# Charge control in a Schottky p-GaN gate with a floating p-layer

## The model

A metal gate forms a Schottky contact on p-GaN. Below the p-GaN lie a barrier and the electron channel. The source is at zero potential, $q>0$ is the elementary charge, $n$ is the channel electron density per area, and capacitances are per area. The premises are:

- At rest, $V_G=0$ and $n=0$. The channel fills for $V_G>V_{th}>0$, and its electrostatic potential then stays at its value at threshold.
- During the pulse, holes redistribute inside the p-GaN but none crosses its boundaries. The layer's net charge is conserved.
- The acceptors, of density $N_A$, are fully ionised. The Schottky side has a sharp depletion region of width $W$, followed by neutral p-GaN.
- Displaced holes collect in a thin sheet at the barrier, at the potential of the neutral p-GaN. The barrier capacitance $C_b$ is constant.
- Polarisation charges and charges below the channel are fixed.

The setting is a nanosecond pulse to 6 V on a 100 nm p-GaN layer. The static relative permittivity of GaN along $c$ is 10.4 (compiled value, Ioffe Institute), which gives $\varepsilon$. The assumed parameters are $N_A=$ 3 × 10¹⁸ cm$^{-3}$, $V_{th}=$ 1.5 V, $C_b=$ 0.0045 F/m$^2$ and a zero-bias Schottky potential drop $V_{bi}=$ 2 V. The zero-bias depletion width is then

$$W_0=\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}},$$

or 27.7 nm.

## An attempt that is wrong

**This attempt contains an error and ends in a wrong density.**

The gate stack is treated as two capacitors in series, the barrier and the Schottky depletion region. Each takes up the charge $qn$. The Schottky capacitance is set to its zero-bias value $\varepsilon/W_0$, so the changes in potential drop are

$$\Delta V_b=\frac{qn}{C_b},\qquad \Delta V_S=\frac{qnW_0}{\varepsilon}.$$

Their sum is the overdrive $V_G-V_{th}$, hence

$$n_{\text{wrong}}=\frac{V_G-V_{th}}{q\left(1/C_b+W_0/\varepsilon\right)}.$$

This gives 5.37 × 10¹² cm$^{-2}$.

**Predict:** if this density were present, how wide would the Schottky depletion region be?

## The symptom

The metal carries the charge $qN_AW$ that balances the depleted acceptors. Let $Q_p$ be the net charge of the rest of the p-GaN together with those acceptors, and $Q_f$ the fixed charge elsewhere. Neutrality of the whole stack reads

$$qN_AW+Q_p+Q_f-qn=0.$$

Both $Q_p$ and $Q_f$ are constant, and $W=W_0$ when $n=0$. Therefore

$$W=W_0+\frac{n}{N_A}.$$

The wrong density requires a width of 45.6 nm, not $W_0$. Integrating the field across that width, subtracting $V_{bi}$ and adding $\Delta V_b$ gives an overdrive of 5.34 V. The pulse supplies 4.50 V. The attempt contradicts its own charge balance.

**Predict:** which line used a width that the charge balance forbids?

## The faulty line

It is $\Delta V_S=qnW_0/\varepsilon$. The ratio $\varepsilon/W$ is a differential capacitance, and $W$ grows while the channel fills. The constant value $\varepsilon/W_0$ belongs to the start of filling, $n=0$.

**Predict:** what replaces the product $qnW_0/\varepsilon$ when the width changes with each added electron?

## The mended derivation

An integral replaces it. With $n'$ the running density,

$$\Delta V_S=\int_0^n\frac{q}{\varepsilon}\left(W_0+\frac{n'}{N_A}\right)dn'
=\frac{qnW_0}{\varepsilon}+\frac{qn^2}{2\varepsilon N_A}.$$

The depletion field gives the same result. At distance $x$ from the metal it is $qN_A(W-x)/\varepsilon$, so the drop is $qN_AW^2/(2\varepsilon)$, and subtracting its value at $W_0$ reproduces $\Delta V_S$.

The displacement in the barrier changes by $qn$, so $\Delta V_b=qn/C_b$ stands. The charge-control law is

$$\boxed{V_G-V_{th}=qn\left(\frac1{C_b}+\frac{W_0}{\varepsilon}\right)+\frac{qn^2}{2\varepsilon N_A}}$$

**Predict:** which root of this quadratic describes the channel?

The density must be non-negative and vanish at threshold. With $A=1/C_b+W_0/\varepsilon$,

$$n=\varepsilon N_A\left[-A+\sqrt{A^2+\frac{2(V_G-V_{th})}{q\varepsilon N_A}}\,\right].$$

Under the stated premises the law holds for $V_G\ge V_{th}$ until $W$ reaches the layer thickness $t_p$, that is, for $0\le n\le N_A(t_p-W_0)$.

## The size of the error

In the model the correct density is 4.63 × 10¹² cm$^{-2}$. The depletion width is 43.1 nm, below the layer thickness, so the law applies. Full depletion would need a gate voltage of 33.3 V.

Both densities belong to the same overdrive, so $An_{\text{wrong}}=An+n^2/(2\varepsilon N_A)$. Dividing by $An$ gives the relative error:

$$\frac{n_{\text{wrong}}-n}{n}=\frac{n}{2\varepsilon N_AA}.$$

For this pulse the constant-capacitance attempt overstates the channel density by 16.0 %.

How does the error of the constant-capacitance attempt grow with the gate voltage? The two densities are plotted from just above threshold, with $N_A=$ 3 × 10¹⁸ cm$^{-3}$, $V_{th}=$ 1.5 V, $C_b=$ 0.0045 F/m$^2$ and $V_{bi}=$ 2 V held fixed. They nearly coincide near threshold, then separate as the charge-control law bends below the straight line of the attempt.

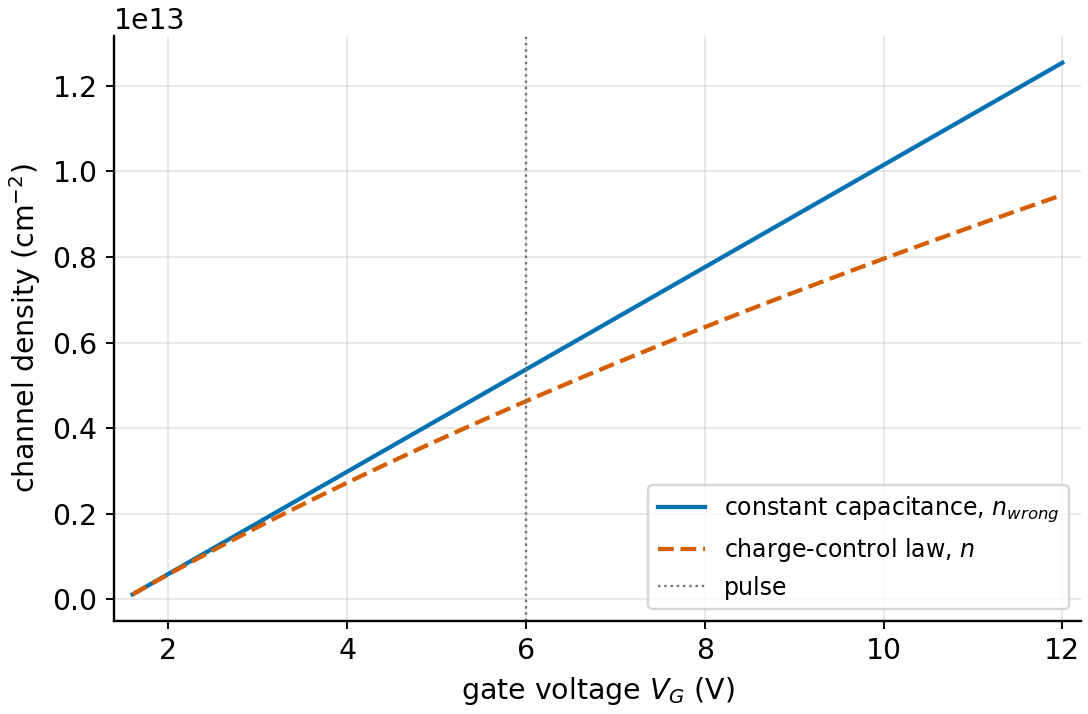

